# Polarisability against free volume when F replaces O in silica glass

## Problem

In a model silica glass, a bridging O between two Si atoms is replaced by two terminal F atoms, one on each Si. With $y$ replaced O per Si the composition is $\mathrm{SiO}_{2-y}\mathrm{F}_{2y}$, $0\le y\le 2$. The formula unit contains one Si. Its static polarisability is $\alpha$ (electronic and ionic parts together, SI units), and its volume $V$ includes the free volume. The relative permittivity $k$ obeys the Clausius-Mossotti relation

$$\frac{k-1}{k+2}=x,\qquad x=\frac{\alpha}{3\varepsilon_0V},\qquad 0<x<1 .$$

Find the dimensionless groups, the change of $k$ for small and for finite substitution, the limiting regimes with their leading corrections, and the crossovers. Evaluate the model.

## Solution

### (a) Dimensional analysis

Let the subscript 0 mark the unsubstituted glass, and let $\Delta\alpha$ and $\Delta V$ be the total changes per formula unit. The quantities $\alpha_0/\varepsilon_0$, $\Delta\alpha/\varepsilon_0$, $V_0$ and $\Delta V$ are all volumes. Four quantities of one dimension give three independent groups:

$$x_0=\frac{\alpha_0}{3\varepsilon_0V_0},\qquad a=\frac{\Delta\alpha}{\alpha_0},\qquad b=\frac{\Delta V}{V_0}.$$

They enter $k$ through the single combination $x=x_0(1+a)/(1+b)$. Multiplying $\alpha$ and $V$ by the same factor therefore leaves $k$ unchanged.

### (b) Small substitution

Solving for the permittivity gives $k=(1+2x)/(1-x)$, so $dk/dx=3/(1-x)^2$. Since $x=(k-1)/(k+2)$ and $1-x=3/(k+2)$,

$$dk=x\frac{dk}{dx}\,d\ln x=\frac{(k-1)(k+2)}{3}\,\bigl(d\ln\alpha-d\ln V\bigr).$$

The prefactor is positive for $k>1$. To first order, $k$ falls if and only if $d\ln\alpha<d\ln V$. If both quantities rise, $\alpha$ must rise by the smaller fraction.

### (c) Finite substitution

From $k+2=3/(1-x)$,

$$k-k_0=\frac{3(x-x_0)}{(1-x)(1-x_0)},\qquad x-x_0=\frac{x_0(a-b)}{1+b}.$$

Inserting $x_0=(k_0-1)/(k_0+2)$ gives

$$\boxed{\;k-k_0=\frac{S\,(a-b)}{1+\tfrac13\left[(k_0+2)\,b-(k_0-1)\,a\right]},\qquad S=\frac{(k_0-1)(k_0+2)}{3}\;}$$

The denominator equals $(1+b)(1-x)/(1-x_0)$, which is positive for $b>-1$ and $0<x<1$. The sign criterion $a<b$ thus holds for finite changes as well.

### (d) Regimes of each parameter

**Initial permittivity.** With $u=k_0-1$ the sensitivity is $S=u+u^2/3$.

- Small $u$: $S=u\,(1+u/3)$.
- Large $u$: $S=\dfrac{u^2}{3}\left(1+\dfrac3u\right)$.
- The leading forms cross at $u=3$, that is, at $k_0=4$ and $x_0=1/2$.

**Volume, at $a=0$.** The boxed result becomes

$$k-1=\frac{k_0-1}{1+b/b_*},\qquad b_*=\frac{3}{k_0+2}.$$

- Small $b$: $k-1=(k_0-1)(1-b/b_*+\dots)$.
- Large $b$: $k-1=(k_0-1)\dfrac{b_*}{b}\left(1-\dfrac{b_*}{b}+\dots\right)$.
- The crossover is $b=b_*$, where $k-1$ has halved.

**Polarisability, at $b=0$.** Here

$$k-k_0=\frac{S\,a}{1-a/a_c},\qquad a_c=\frac{3}{k_0-1}.$$

- Small $a$: $k-k_0=S\,a\,(1+a/a_c+\dots)$.
- Near the upper limit, with $d=1-a/a_c\to0^+$: $k-k_0=(k_0+2)\left(\dfrac1d-1\right)$. The leading term diverges and its correction is the constant $-(k_0+2)$.
- The crossover is $a=a_c/2$, where the full change is twice the linear one.
- Near the lower limit $a\to-1$: $k-1=3x_0(1+a)\,[1+x_0(1+a)+\dots]$, so $k\to1$.

**Degree of substitution.** Let each replaced O add a fixed polarisability and a fixed volume, so that $a=py$ and $b=qy$. Then

$$k-k_0=\frac{S\,(p-q)\,y}{1+y/y_*},\qquad y_*=\frac{3}{(k_0+2)\,q-(k_0-1)\,p}.$$

For $0\le p<q$ the denominator of $y_*$ equals $3q+(k_0-1)(q-p)$, so $y_*>0$.

- Small $y$: $k-k_0=S(p-q)\,y\,(1-y/y_*+\dots)$.
- Large $y$, as a formal limit beyond the composition range: $k-k_0=S(p-q)\,y_*\,(1-y_*/y+\dots)$.
- The crossover is $y=y_*$. The linear law overstates the fall of $k$ by the fraction $y/y_*$.

### (e) Break-even polarisability

Write $\alpha=4\pi\varepsilon_0\alpha'$, where $\alpha'$ is the polarisability volume. Let $\delta\alpha'$ and $\delta V$ be the changes per replaced O, so $p=\delta\alpha'/\alpha'_0$ and $q=\delta V/V_0$. Setting $p=q$ and using $\alpha'_0/V_0=3x_0/(4\pi)$ gives

$$\delta\alpha'_{\rm be}=\frac{3}{4\pi}\,\frac{k_0-1}{k_0+2}\,\delta V .$$

The permittivity falls if $\delta\alpha'<\delta\alpha'_{\rm be}$. At given $k_0$ and $\delta V$ this threshold does not depend on $V_0$.

### (f) Numbers for the model glass

The following parameters are assumed: $k_0=$ 3.9, $V_0=$ 45 Å³, $\delta V=$ 10 Å³ and $\delta\alpha'=$ 0.400 Å³. All numbers below are results of this model.

The initial state has $x_0=$ 0.492, $\alpha'_0=$ 5.28 Å³ and $S=$ 5.70. The fractional changes per replaced O are $p=$ 0.0758 and $q=$ 0.222. Since $p<q$, the permittivity falls.

The break-even value is $\delta\alpha'_{\rm be}=$ 1.17 Å³. The ratio $p/q=$ 0.341 is the fraction of the first-order volume effect that the added polarisability cancels.

At $y=$ 0.1, the two first-order contributions are:

- polarisability: $S\,p\,y=$ 0.0432;
- volume: $-S\,q\,y=$ −0.127;
- sum: −0.0835.

The crossovers compare with the state at $y=$ 0.1 as follows.

| Parameter | Crossover | Model value |
|---|---:|---:|
| $k_0$ | 4 | 3.9 |
| $b$ (at $a=0$) | 0.508 | 0.0222 |
| $a$ (at $b=0$) | 0.517 | 0.00758 |
| $y$ | 2.75 | 0.1 |

The crossover $y_*$ exceeds 2, the largest $y$ the composition permits, so the model does not reach its saturated regime. An overstatement of at most 5 % by the linear law requires $y\le$ 0.137.

The full $k$ is compared with the linear law over the whole composition range $0\le y\le 2$, with $k_0=$ 3.9, $V_0=$ 45 Å³, $\delta V=$ 10 Å³ and $\delta\alpha'=$ 0.400 Å³ held fixed. Both curves leave $k_0$ with the same slope, but the full one flattens as $y$ grows. At $y=2$ the linear law gives $k=$ 2.23, the full result 2.93.

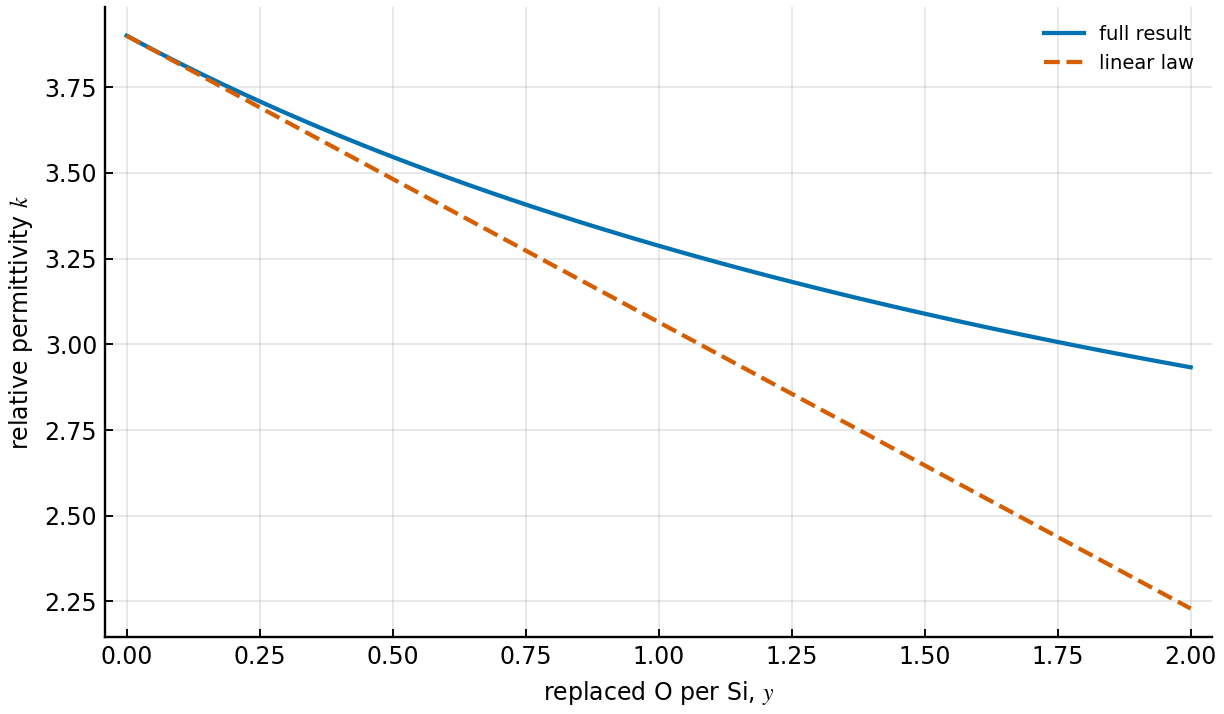

| $y$ | Linear $k-k_0$ | Full $k-k_0$ | Full $k$ |
|---:|---:|---:|---:|
| 0.1 | −0.0835 | −0.0806 | 3.82 |
| 0.3 | −0.251 | −0.226 | 3.67 |
| 1 | −0.835 | −0.613 | 3.29 |

**Answer.** For small substitution, $dk=\frac{(k-1)(k+2)}{3}(d\ln\alpha-d\ln V)$. For finite substitution the boxed formula applies, and $k$ falls precisely when the fractional rise of polarisability is smaller than that of volume. In the model glass the volume term prevails, and $k$ drops from 3.9 to 3.82 at $y=$ 0.1.